# Stochastic cell rescaling: the drift that goes missing

Stochastic cell rescaling holds a simulation at a set pressure by letting the cell volume diffuse, with a noise strength that depends on the volume itself. The first derivation below, in Section 2, is **wrong**: it loses a drift that this dependence requires and ends in a wrong mean volume. The later sections detect the error, locate it, mend it and compute its size for a model of gold at 600 K. At each prompt, write down your answer before you read on.

## 1. Premises and conventions

**The target.** Take $N$ classical atoms in a periodic cell of fixed shape and volume $V$, at temperature $T$ and external pressure $P_0$. Write $k$ for Boltzmann's constant and $U(s,V)$ for the potential energy, where $s$ collects the scaled coordinates $\mathbf s_i=\mathbf r_i/V^{1/3}$. We define the NPT law as the following density with respect to $ds\,dV$:

$$\rho(s,V)\propto V^N\exp\left[-\frac{U(s,V)+P_0V}{kT}\right].\tag{1}$$

The factor $V^N$ is the Jacobian of the scaling. The momenta have a Maxwell distribution that is independent of $V$, and the volume move leaves them unchanged, so we omit them. Define the internal pressure $P_{\rm int}$ as below; differentiating (1) then gives the second relation:

$$P_{\rm int}=\frac{NkT}{V}-\left(\frac{\partial U}{\partial V}\right)_s,\qquad kT\,\frac{\partial\ln\rho}{\partial V}=P_{\rm int}-P_0.\tag{2}$$

**The dynamics.** Two motions run together in continuous time. A thermostatted motion of the atoms at fixed $V$ preserves the canonical distribution at each volume, and hence preserves $\rho$ multiplied by any function of $V$. A volume move at fixed $s$ rescales the cell and all positions. A density that each motion preserves is stationary under their sum. We assume that the stationary law is unique, and that the densities fall off fast enough as $V\to0$ and $V\to\infty$ for the averages to exist and the boundary terms to vanish.

**The calculus.** The volume obeys $dV=A\,dt+\sqrt{2D}\,dW$, with drift $A$, diffusion coefficient $D$ and a Wiener process $W$. We read this in the Itô sense: the coefficients are evaluated at the start of each increment, so the noise term has zero mean. Itô's formula for a smooth function $f(V)$ is

$$df=(Af'+Df'')\,dt+\sqrt{2D}\,f'\,dW,\tag{3}$$

and the volume move changes a density $p$ according to the Fokker–Planck equation

$$\frac{\partial p}{\partial t}=-\frac{\partial J}{\partial V},\qquad J=Ap-\frac{\partial(Dp)}{\partial V}.\tag{4}$$

The barostat has two positive constants that we are free to choose: a time $\tau$ and an input compressibility $b$.

**A solvable crystal.** For closed-form results we add two premises. First, the atoms equilibrate much faster than the volume changes, so that $P_{\rm int}$ in the volume equation can be replaced by its canonical mean at fixed volume, $\Pi(V)$. Second, the equation of state is that of the model

$$\Pi(V)=P_0+K\left(\frac{V_0}{V}-1\right).\tag{5}$$

Here $V_0$ is the volume at which $\Pi=P_0$, and $K=-V\,d\Pi/dV$ at $V_0$ is the isothermal bulk modulus. We abbreviate

$$\theta=\frac{kT}{K},\qquad m=\frac{V_0}{\theta}=\frac{KV_0}{kT},$$

and require $m>1$. The quantity $\theta$ is a volume, and $m$ is a pure number proportional to the size of the cell.

## 2. The wrong attempt

One of the following four steps is invalid, and the results labelled W are wrong.

**Step 1.** Let the volume respond to the pressure imbalance with a constant mobility $\mu$, and set the noise by the Einstein relation $D=kT\mu$:

$$dV=-\mu\,(P_0-P_{\rm int})\,dt+\sqrt{2kT\mu}\;dW.\tag{6}$$

By (2) and (4), the current in the state $\rho$ is $\mu(P_{\rm int}-P_0)\rho-kT\mu\,\partial\rho/\partial V=0$. Thus (6) samples the target.

**Step 2.** Require that a given pressure imbalance produce the same relative rate of volume change in a cell of any size, namely $(b/\tau)(P_{\rm int}-P_0)$. This fixes the mobility as $\mu=bV/\tau$.

**Step 3.** Since $\mu$ dropped out of the condition of zero current in Step 1, insert $\mu=bV/\tau$ into (6) and take the result as an NPT barostat:

$$dV=-\frac{bV}{\tau}(P_0-P_{\rm int})\,dt+\sqrt{\frac{2kTbV}{\tau}}\;dW.\qquad\textbf{(wrong)}\tag{W1}$$

> **Predict.** Put the model (5) into (W1). About which volume does the cell fluctuate?

**Step 4.** The product $V(\Pi-P_0)$ equals $K(V_0-V)$, so the drift is $-(bK/\tau)(V-V_0)$. The noise has zero mean, and the mean volume relaxes until the mean drift vanishes. The attempt concludes that the NPT mean volume is

$$\langle V\rangle=V_0.\qquad\textbf{(wrong)}\tag{W2}$$

> **Predict.** Mark the step you distrust. Then name an average whose NPT value you know without knowing $U$, so that it can serve as a check.

## 3. The symptom: the pressures do not balance

The mean internal pressure is such an average. From here on, plain brackets denote averages over the target (1), and brackets with a subscript $w$ denote stationary averages under (W1). With $\rho$ normalised, (2) gives

$$\langle P_{\rm int}\rangle-P_0=kT\int ds\int_0^\infty\frac{\partial\rho}{\partial V}\,dV=0.\tag{7}$$

Any barostat that samples (1) has to satisfy this identity.

To test (W1), we need a variable whose drift contains $P_{\rm int}$ without a factor of $V$. Take $\varepsilon=\ln(V/V_{\rm ref})$, with any fixed reference volume $V_{\rm ref}$.

> **Predict.** Is $d\varepsilon$ equal to (W1) divided by $V$? If it is not, what sign has the extra term?

For the logarithm, $f'=1/V$ and $f''=-1/V^2$. With $D=kTbV/\tau$, the term $Df''$ in (3) is $-kTb/(\tau V)$, which is negative. So (W1) becomes

$$d\varepsilon=-\frac{b}{\tau}\left(P_0-P_{\rm int}+\frac{kT}{V}\right)dt+\sqrt{\frac{2kTb}{V\tau}}\;dW.\tag{8}$$

In a stationary state the mean of $\varepsilon$ is constant, so the mean of the bracket vanishes:

$$\langle P_{\rm int}\rangle_w-P_0=kT\left\langle\frac1V\right\rangle_w>0.\tag{9}$$

This is the symptom. **The mean internal pressure lies above the set pressure**, in contradiction with (7). Neither (7) nor (9) uses the model equation of state.

> **Predict.** Can you remove the excess by increasing $\tau$, by setting $b$ to the true compressibility, or by shortening the time step?

None of the three removes it. The ratio $b/\tau$ cancelled in going from (8) to (9). Equation (9) was derived in continuous time, so it is the limit that a convergent integrator approaches as its step shrinks.

## 4. The faulty line

Step 1 is valid for a constant mobility, Step 2 is a choice, and Step 4 follows from (W1). The fault is in **Step 3**, which applies a result for constant $\mu$ to a mobility that depends on $V$.

> **Predict.** Expand the derivative in the current (4). Which term was absent in Step 1?

The product rule gives

$$J=Ap-D\frac{\partial p}{\partial V}-p\,\frac{\partial D}{\partial V}.$$

In Step 1 the last term was zero. In (W1), $\partial D/\partial V=kTb/\tau$. For $p=\rho$ the first two terms still cancel, and what remains is

$$J=-\frac{kTb}{\tau}\,\rho.\tag{10}$$

A system prepared in the NPT law therefore carries a probability current toward smaller volumes, where the noise is weaker. This current varies with $V$, so by (4) the density changes: the target is not stationary under (W1).

> **Predict.** Which density does (W1) preserve? Try $\rho$ times a power of $V$.

The drift of (W1) is $A=D\,\partial\ln\rho/\partial V$. Zero current then requires $\partial\ln(Dp)/\partial V=\partial\ln\rho/\partial V$, so $Dp$ is proportional to $\rho$. The resulting density is

$$\rho_w\propto\frac{\rho}{V}\propto V^{N-1}\exp\left[-\frac{U+P_0V}{kT}\right].\tag{11}$$

The thermostatted motion preserves it too, so it is the stationary law of the wrong attempt. One power of $V$ has been lost from the Jacobian. Reweighting by $1/V$ gives $\langle V\rangle_w=1/\langle1/V\rangle$, which by Jensen's inequality is smaller than $\langle V\rangle$. The faulty barostat compresses the cell, in agreement with the sign of (9).

> **Predict.** Suppose you collect volume histograms at $P_0$ and at $P_0+\Delta P$. By (1), the logarithm of their ratio is a straight line in $V$ with slope $-\Delta P/kT$. Does this check expose (W1)?

It does not. The spurious factor $1/V$ is the same at both pressures and cancels from the ratio, so the faulty barostat gives the correct slope.

## 5. The mended derivation

### The volume equation

Keep the diffusion coefficient $D=kTbV/\tau$, and let the condition of zero current determine the drift. Setting $J=0$ for $p=\rho$ in (4) gives

$$A=\frac1\rho\frac{\partial(D\rho)}{\partial V}=D\,\frac{\partial\ln\rho}{\partial V}+\frac{\partial D}{\partial V}.\tag{12}$$

> **Predict.** Evaluate both terms and take out the factor $-bV/\tau$. What joins $P_0-P_{\rm int}$ in the bracket?

By (2), the first term is $(bV/\tau)(P_{\rm int}-P_0)$. The second is $kTb/\tau=(bV/\tau)(kT/V)$. Together they give the Itô equation of stochastic cell rescaling:

$$\boxed{dV=-\frac{bV}{\tau}\left(P_0-P_{\rm int}-\frac{kT}{V}\right)dt+\sqrt{\frac{2kTbV}{\tau}}\;dW}\tag{13}$$

The added drift carries the current $+(kTb/\tau)\rho$, which cancels (10). The law (1) is therefore stationary for every positive $b$ and $\tau$. This argument uses neither the model (5) nor the premise of fast atoms, and it does not require $b$ to equal the compressibility of the system.

### The logarithmic form

> **Predict.** Transform (13) to $\varepsilon$. Does a term in $kT/V$ survive?

Dividing the added drift by $V$ gives $+kTb/(\tau V)$. The Itô term is still $-kTb/(\tau V)$, and the two cancel:

$$\boxed{d\varepsilon=-\frac{b}{\tau}(P_0-P_{\rm int})\,dt+\sqrt{\frac{2kTb}{V\tau}}\;dW}\tag{14}$$

Setting the mean drift to zero now returns the pressure balance (7).

The cancellation can also be read from the rule (12), applied in the variable $\varepsilon$. The target density in $\varepsilon$ is $V\rho$, and the diffusion coefficient is $kTb/(V\tau)$. In their product the two extra powers of $V$ cancel. Thus the bracket $P_0-P_{\rm int}$ is right for $\varepsilon$, whereas the equation for $V$ needs $P_0-P_{\rm int}-kT/V$.

### The mean volume

Return to the model crystal. Averaging (2) over $s$ at fixed $V$ shows that the volume density $p(V)$ of the target obeys $kT\,d\ln p/dV=\Pi-P_0$. With (5), this integrates to a gamma distribution, and by (11) the faulty law is another one:

$$p(V)\propto V^{a-1}e^{-V/\theta},\qquad a=\begin{cases}m+1&\text{for (13)},\\ m&\text{for (W1)}.\end{cases}\tag{15}$$

Its moments are $\langle V^n\rangle=\theta^n\,\Gamma(a+n)/\Gamma(a)$. The mean is therefore $a\theta$, the variance is $a\theta^2$, and the mean of $1/V$ is $1/[(a-1)\theta]$.

> **Predict.** What replaces (W2), and what role is left for $V_0$?

With $a=m+1$,

$$\langle V\rangle=V_0+\frac{kT}{K}.\tag{16}$$

The volume $V_0$ is the maximum of the target density, and the mean lies above it by $\theta$. The mean of $1/V$ is $1/V_0$, so (5) gives $\langle\Pi\rangle=P_0$, as required. For the faulty law the mean of $1/V$ is $1/[(m-1)\theta]$, and the pressure excess (9) is $K/(m-1)$.

The step from (15) to (16) can be seen in the two normalised densities, plotted against $V/V_0$ for $m$ = 4, a value chosen small enough to make their difference visible. They cross at $V_0$: the lost power of $V$ gives the faulty law too much weight at every smaller volume and too little at every larger one. Its mean therefore falls on the maximum of the target density, short of the target mean by $\theta$.

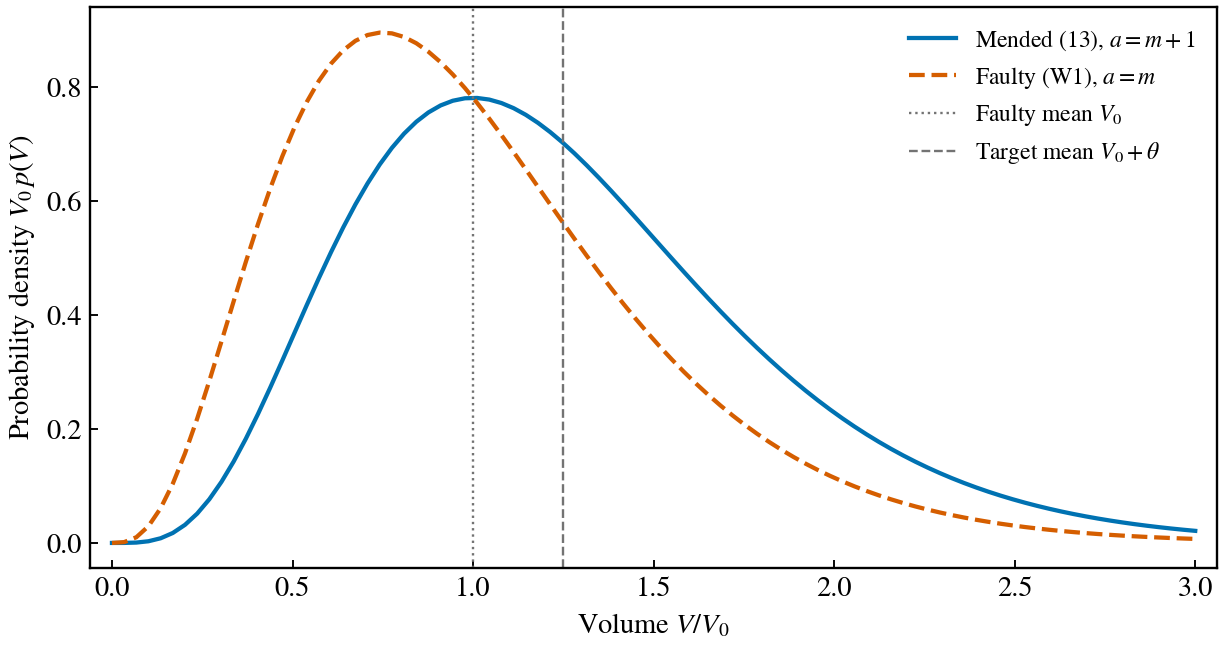

### The correlation time

Define the isothermal compressibility as $\kappa_T=-\langle V\rangle^{-1}\,\partial\langle V\rangle/\partial P_0$, at fixed $T$ and for a fixed potential $U$. Differentiating (1) gives $\kappa_T=\operatorname{Var}V/(kT\langle V\rangle)$. For the model this is $\theta/kT=1/K$.

> **Predict.** The input $b$ has no effect on the stationary law. What does it control?

With (5), the drift of (13) is linear in the deviation $\delta V=V-\langle V\rangle$:

$$A=-\frac{bK}{\tau}\,(V-V_0-\theta)=-\frac{bK}{\tau}\,\delta V.$$

Multiply the equation of motion at time $t>0$ by $\delta V(0)$ and average. The later noise has zero mean whatever the earlier state, so $C(t)=\langle\delta V(t)\,\delta V(0)\rangle$ obeys $dC/dt=-(bK/\tau)\,C$. Hence

$$C(t)=C(0)\,e^{-t/\tau_V},\qquad\boxed{\tau_V=\frac{\tau\,\kappa_T}{b}}\tag{17}$$

The input $b$ sets the speed of the volume fluctuations, and $\tau_V$ equals $\tau$ when $b=\kappa_T$. This result rests on the premise of fast atoms. For any other smooth $\Pi(V)$ with $K>0$, the drift of (13) has the same slope $-bK/\tau$ at $V_0$. Equation (17), with $\kappa_T=1/K$, then holds for the dynamics linearised about that volume.

The drift of (W1) in Step 4 has this slope too, so the two barostats compare as follows in the model.

| Quantity | Mended (13) | Faulty (W1) |
|---|---|---|
| Mean volume | $V_0+\theta$ | $V_0$ |
| Variance of the volume | $(m+1)\theta^2$ | $m\theta^2$ |
| Mean pressure minus $P_0$ | $0$ | $K/(m-1)$ |
| Compressibility from the fluctuations | $1/K$ | $1/K$ |
| Volume correlation time | $\tau/(bK)$ | $\tau/(bK)$ |

The last two rows agree, so in this model a check of the compressibility or of the correlation time leaves the slip undetected.

## 6. The size of the error for gold at 600 K

In a cubic crystal, an equal strain $e$ along the three axes gives the stress $(C_{11}+2C_{12})e$ and the relative volume change $3e$. The bulk modulus is therefore $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values for fcc gold (Blaschke) are $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa, which give $K$ = 172.8 GPa.

We assume that this value serves as the isothermal modulus in (5) at 600 K. We also assume a volume per atom of 17 Å³, so that $V_0$ is $N$ times this volume. For the barostat we assume $b$ = 0.01 GPa⁻¹ and $\tau$ = 5 ps. The results below belong to this model of gold.

The compressibility is $\kappa_T$ = 0.00579 GPa⁻¹, and (17) gives $\tau_V$ = 2.89 ps.

> **Predict.** Does the error in the mean volume grow with the number of atoms, shrink, or stay the same?

It stays the same. The difference between (16) and (W2) is $\theta=kT/K$, which contains neither $N$ nor the volume per atom. The faulty cell is too small by **0.0479 Å³** in total. The relative measures of this deficit do depend on the size of the cell. With $\sigma_V=\sqrt{m+1}\,\theta$ the standard deviation of the target volume,

$$\frac{\theta}{\langle V\rangle}=\frac{1}{m+1},\qquad\frac{\theta}{\sigma_V}=\frac{1}{\sqrt{m+1}}.\tag{18}$$

The deficit can also be expressed as the cooling $\Delta T$ that would shrink the crystal by the same fraction. To first order, $3\alpha\,\Delta T=1/(m+1)$, where $\alpha$ is the linear expansion coefficient. We take the compiled value $\alpha$ = 14.2 ppm/K (Kaye and Laby) and assume that it too applies at 600 K.

| Quantity | $N$ = 32 | $N$ = 256 | $N$ = 2048 |
|---|---|---|---|
| $m$ | 1.13 × 10⁴ | 9.08 × 10⁴ | 7.26 × 10⁵ |
| Relative volume deficit (ppm) | 88.1 | 11.0 | 1.38 |
| Deficit as a share of $\sigma_V$ (%) | 0.939 | 0.332 | 0.117 |
| Pressure excess (MPa) | 15.2 | 1.90 | 0.238 |
| Equivalent cooling (K) | 2.07 | 0.259 | 0.0323 |

In all three cells the mean of the volume histogram moves by less than a hundredth of its standard deviation. In the smallest cell, the same error amounts to a pressure excess of 15.2 MPa.

> **Predict.** Does a larger cell need a longer or a shorter run before the pressure excess stands out from the noise?

We need the error bar of a correct run. Integrate (14) over a duration $t$, and write $\overline P$ for the time average of the internal pressure:

$$\overline P-P_0=\frac{\tau}{bt}\left[\varepsilon(t)-\varepsilon(0)-\int_0^t\sqrt{\frac{2kTb}{V\tau}}\;dW\right].$$

In the stationary state the variance of $\varepsilon(t)-\varepsilon(0)$ stays bounded. By the Itô isometry, the variance of the integral grows as $(2kTb/\tau)\langle1/V\rangle\,t$. For long runs the variance of $\overline P$ is therefore

$$\sigma_P^2=\frac{2kT\tau}{bt}\left\langle\frac1V\right\rangle=\frac{2K^2\tau_V}{m\,t},\tag{19}$$

where the second form uses $kT\langle1/V\rangle=K/m$ and $\tau/b=K\tau_V$. The excess $K/(m-1)$ equals three such error bars after a time

$$t_3=18\,\tau_V\,\frac{(m-1)^2}{m}.\tag{20}$$

For the three cells this is 591 ns, 4730 ns and 3.78 × 10⁴ ns. At large $m$ the required time grows in proportion to $N$, so the smallest cell reveals the slip in the shortest simulated time.

## 7. Three predictions to finish

**Problem 1.** For an ideal gas, $U=0$, with $P_0>0$ and $N>1$, which barostat gives a mean volume of $NkT/P_0$?

*Answer.* The faulty one does. The ideal gas has $\Pi=NkT/V$, which is (5) with $K=P_0$, $V_0=NkT/P_0$ and $m=N$. The target (1) therefore has $\langle V\rangle=(N+1)kT/P_0$, while (W1) gives $NkT/P_0$. A check against $NkT/P_0$ would accept the faulty barostat and reject the mended one.

**Problem 2.** Does reading (W1) in the Stratonovich sense mend it?

*Answer.* It removes half of the volume error. A Stratonovich equation with noise amplitude $g$ is equivalent to an Itô equation with the additional drift $\tfrac12 g\,\partial g/\partial V$. For $g=\sqrt{2D}$ this is $\tfrac12\,\partial D/\partial V=kTb/(2\tau)$, half of the term that (12) requires. The stationary law becomes $\rho/\sqrt V$, and the model has $a=m+\tfrac12$. The gold cell is then too small by $\theta/2$ = 0.0240 Å³.

**Problem 3.** Keep (W1) and the same model crystal, but lower the set pressure to $P_0-\delta P$. Can a constant $\delta P$ restore the target law for $P_0$?

*Answer.* It can restore the mean, but it leaves the variance wrong. The stationary law is a gamma distribution with $a=m$ and with $\theta$ replaced by $kT/(K-\delta P)$. Its mean equals $(m+1)\theta$ when $\delta P=K/(m+1)$. Its variance is then $(m+1)^2\theta^2/m$, which exceeds the target variance by the factor $(m+1)/m$. A constant pressure shift multiplies the density by an exponential in $V$, whereas (11) lacks a power of $V$, and that power is what the term $kT/V$ in (13) supplies.